# Ripple growth on a plated wiring metal: a two-point model

A flat metal electrode advances while metal ions diffuse to it through a layer of thickness $\delta$. A small ripple of wavenumber $k$ on its surface changes as $e^{st}$, with

$$
s(k)=V_mDk\coth(k\delta)\,\bigl[G-c_e\Gamma k^2\bigr],\qquad \Gamma=\frac{\gamma V_m}{RT}.
$$

Two points on the surface, one crest and one trough, suffice to derive this relation. The model below has two heights and two concentration profiles, and it is solved in closed form.

## Symbols and premises

| Symbol | Meaning |
|---|---|
| $V_m$, $\gamma$ | molar volume and surface energy of the metal |
| $D$ | diffusion coefficient of the metal ion |
| $c_b$ | concentration at the outer edge of the layer |
| $c_e$ | concentration in equilibrium with flat metal at the applied potential |
| $G=(c_b-c_e)/\delta$ | concentration gradient at the flat electrode, $G>0$ |
| $V=V_mDG$ | velocity of the flat electrode |

The coordinate $y$ points from the metal into the solution, and $y=0$ moves with the flat electrode. The height $h(x,t)$ is the deviation from that plane. The curvature $\kappa$ is positive on a crest, so that $\kappa=-\partial^2h/\partial x^2$ to first order in $h$.

The premises are:

1. **Quasi-steady diffusion.** Supporting electrolyte removes migration and potential drops in the solution, and the liquid in the layer is at rest. The terms $\partial c/\partial t$ and $V\,\partial c/\partial y$ are dropped, which leaves $\nabla^2c=0$.
2. **Fixed outer edge.** $c=c_b$ on the plane $y=\delta$, which moves with the flat electrode.
3. **Fast kinetics.** The metal surface is in local equilibrium with the adjacent solution. The solution is ideal and $\gamma$ is isotropic.
4. **Growth by diffusion.** The normal velocity of the surface is $V_mD$ times the normal derivative of $c$.
5. **Small slopes.** Terms of second order in $h$ are dropped.

Premise 3 fixes the surface concentration $c_s$. Curvature raises the chemical potential of the metal by $\gamma V_m\kappa$. The electrode potential is the same everywhere on the surface, so the ion's chemical potential must rise by the same amount:

$$
RT\ln\frac{c_s}{c_e}=\gamma V_m\kappa
\quad\Rightarrow\quad
c_s=c_e e^{\Gamma\kappa}\simeq c_e(1+\Gamma\kappa).
$$

The charge number of the ion cancels, because the electrical terms are the same for flat and curved metal.

## The two-point model

Consider profiles of the form $f(x)=m+a\cos kx$. Such a profile is fixed by two values, one at the crest $x=0$ and one at the trough $x=\pi/k$:

$$
f_1=m+a,\qquad f_2=m-a.
$$

At these points $-f''$ equals $k^2a$ and $-k^2a$, where $a=(f_1-f_2)/2$. On the pair $(f_1,f_2)$, the operator $-\partial^2/\partial x^2$ is therefore the matrix

$$
L=\frac{k^2}{2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.
$$

This step contains no finite-difference error, since the second derivative of the cosine was taken exactly.

Let $\mathbf h=(h_1,h_2)$ be the two heights. Write the concentrations above the two points as $c_j(y)=c_e+Gy+w_j(y)$, where $w_j$ is of first order in $\mathbf h$. The premises become

$$
\mathbf w''=L\mathbf w,\qquad \mathbf w(\delta)=0,\qquad
\mathbf w(0)=(c_e\Gamma L-G)\,\mathbf h,\qquad
\dot{\mathbf h}=V_mD\,\mathbf w'(0).
$$

The third equation comes from setting $c_e+Gh_j+w_j(0)$ equal to $c_e+c_e\Gamma(L\mathbf h)_j$. In the fourth, the constant velocity $V$ has been removed by the moving frame.

## Solution in closed form

The matrix $L$ has two eigenvectors. The vector $(1,1)$ has eigenvalue $0$ and describes a uniform shift $m$. The vector $(1,-1)$ has eigenvalue $k^2$ and describes a ripple of amplitude $a$.

**Uniform shift.** The equation $w''=0$ gives

$$
w=-Gm\left(1-\frac{y}{\delta}\right),\qquad w'(0)=\frac{Gm}{\delta},\qquad
s_m=\frac{V_mDG}{\delta}=\frac V\delta .
$$

This rate is positive because an electrode shifted toward the fixed outer edge has a thinner diffusion layer.

**Ripple.** The equation $w''=k^2w$ gives

$$
w=(c_e\Gamma k^2-G)\,a\,\frac{\sinh k(\delta-y)}{\sinh k\delta},\qquad
w'(0)=k\coth(k\delta)\,(G-c_e\Gamma k^2)\,a .
$$

Multiplication by $V_mD$ gives

$$
s_a=V_mDk\coth(k\delta)\,(G-c_e\Gamma k^2).
$$

In terms of the two heights, the motion is

$$
\dot{\mathbf h}=M\mathbf h,\qquad
M=\frac12\begin{pmatrix}s_m+s_a&s_m-s_a\\ s_m-s_a&s_m+s_a\end{pmatrix}.
$$

When $s_a>s_m$, the off-diagonal element is negative. A raised crest then slows the growth of the trough beside it.

## Comparison with the general statement

The ripple rate $s_a$ is the general $s(k)$, with the same $k$ and no correction factor. The reason is that the derivation uses $L$ through its eigenvalue alone. For an eigenvalue $\Lambda$ it gives

$$
s=V_mD\sqrt\Lambda\,\coth(\sqrt\Lambda\,\delta)\,(G-c_e\Gamma\Lambda).
$$

On a continuous surface, each Fourier component $\cos(kx+\varphi)$ is an eigenfunction of $-\partial^2/\partial x^2$ with $\Lambda=k^2$. The first-order equations are linear, so these components evolve independently. A general small profile is a sum of them, each with its own $s(k)$. The two-point model holds one such component together with the mean height.

The two eigenvalues of $M$ are also connected. Since $k\coth(k\delta)\to1/\delta$ as $k\to0$, the ripple rate tends to $s_m$ for very long ripples.

## Numbers for a model metal

Take a model wiring metal plated at 300 K through a layer of 50 µm. The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| $V_m$ | 7 cm³/mol |
| $\gamma$ | 1 J/m² |
| $D$ | 5.0 × 10⁻¹⁰ m²/s |
| $c_b$ | 500 mol/m³ |
| $c_e$ | 100 mol/m³ |

These give a capillary length $\Gamma$ of 2.81 nm, a gradient $G$ of 8.00 × 10⁶ mol/m⁴ and a flat-front velocity $V$ of 28 nm/s. All results below belong to this model.

**One crest and one trough.** Choose a wavelength of 10 µm. The two eigenvalues are

- $s_m$ = 5.60 × 10⁻⁴ s⁻¹ for the uniform shift,
- $s_a$ = 0.0173 s⁻¹ for the ripple.

The diagonal element of $M$ is 0.00895 s⁻¹ and the off-diagonal element is −0.00839 s⁻¹.

Start with the crest at $h_1(0)=h_0$, where $h_0$ is 10 nm, and the trough at $h_2(0)=0$. Both modes then start with amplitude $h_0/2$, and

$$
h_{1,2}(t)=\frac{h_0}{2}\left(e^{s_mt}\pm e^{s_at}\right).
$$

After 60 s the flat front has advanced by 1.68 µm. The crest stands at 19.3 nm and the trough at −8.99 nm, both measured from the flat front. The trough started level with the flat front and has fallen behind it. The difference in height has grown from 10 nm to 28.3 nm.

**Other wavelengths.** The last column replaces $\coth(k\delta)$ by 1.

| Wavelength (µm) | $k\delta$ | $s$ (s⁻¹) | $s$ with $\coth\to1$ (s⁻¹) |
|---|---|---|---|
| 500 | 0.628 | 6.32 × 10⁻⁴ | 3.52 × 10⁻⁴ |
| 100 | 3.14 | 0.00177 | 0.00176 |
| 10 | 31.4 | 0.0173 | 0.0173 |
| 2 | 157 | 0.0575 | 0.0575 |
| 1 | 314 | −0.0677 | −0.0677 |

In the first row the finite layer multiplies the rate by 1.80. In the last row the rate is negative: capillarity outweighs the gradient and the ripple decays.

## The fastest ripple

For $k\delta\gg1$, $\coth(k\delta)\to1$ and $s=V_mD(Gk-c_e\Gamma k^3)$. Setting the derivative to zero gives

$$
G-3c_e\Gamma k^2=0\quad\Rightarrow\quad k_f=\sqrt{\frac{G}{3c_e\Gamma}} .
$$

The second derivative, $-6V_mDc_e\Gamma k$, is negative, so this is a maximum. Its rate is

$$
s_f=V_mDk_f\left(G-\frac G3\right)=\frac23Vk_f .
$$

Growth changes to decay where the bracket vanishes, at $k_c=\sqrt3\,k_f$.

For the model metal the fastest wavelength $2\pi/k_f$ is 2.04 µm, and its rate is 0.0575 s⁻¹. Ripples shorter than 1.18 µm decay. The product $k_f\delta$ is 154, which agrees with the premise $k\delta\gg1$. With $\coth(k\delta)$ kept, the stationary point agrees with $k_f$ to within one part in a million.

Setting the derivative of $s$ to zero locates the top of the curve in the figure, which shows $s(k)$ for the model metal with $\coth(k\delta)$ kept, at $\delta$ = 50 µm, $c_b$ = 500 mol/m³ and $c_e$ = 100 mol/m³. The rate rises to its maximum at $k_f$, then falls through zero at $k_c$, beyond which ripples decay.

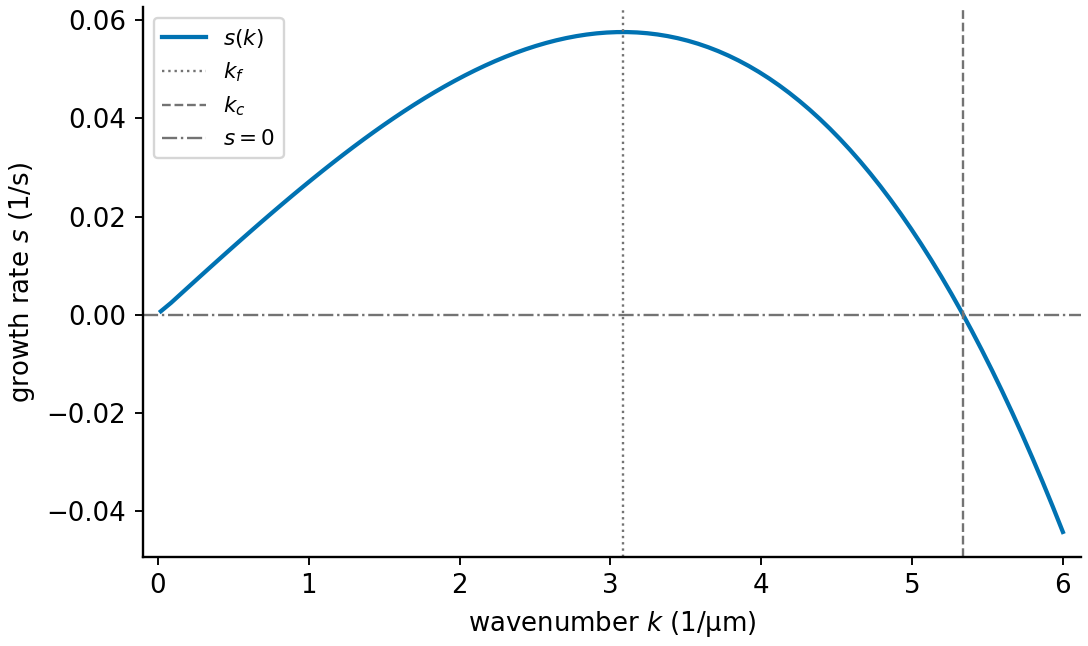

While the fastest ripple grows by a factor $e$, the flat front advances by

$$
\frac{V}{s_f}=\frac{3}{2k_f},
$$

which is 0.487 µm here. The diffusion coefficient cancels from this thickness when $c_b$, $c_e$ and $\delta$ are held fixed.

## Dependence on the plating current

Let $r$ be the flat-electrode current divided by its limiting value, which is reached at $c_e=0$. Both currents are proportional to their gradients, so $r=(c_b-c_e)/c_b$. Hence $c_e=(1-r)c_b$ and $G=rc_b/\delta$. Substitution gives

$$
k_f=\sqrt{\frac{r}{3(1-r)\Gamma\delta}},\qquad
\lambda_f=\frac{2\pi}{k_f}=2\pi\sqrt{\frac{3(1-r)\Gamma\delta}{r}} .
$$

The bulk concentration drops out at fixed $r$. The numbers above correspond to $r$ = 0.80. Lowering $r$ to 0.5 at the same $\delta$ lengthens the fastest wavelength to 4.08 µm.

As $r\to1$, $c_e\to0$ and the capillary term $c_e\Gamma k^2$ vanishes at any fixed $k$. The formula then gives $\lambda_f\to0$: within these premises, and as long as $k_f\delta\gg1$, capillarity selects a finite wavelength below the limiting current, and the selection is lost at the limit.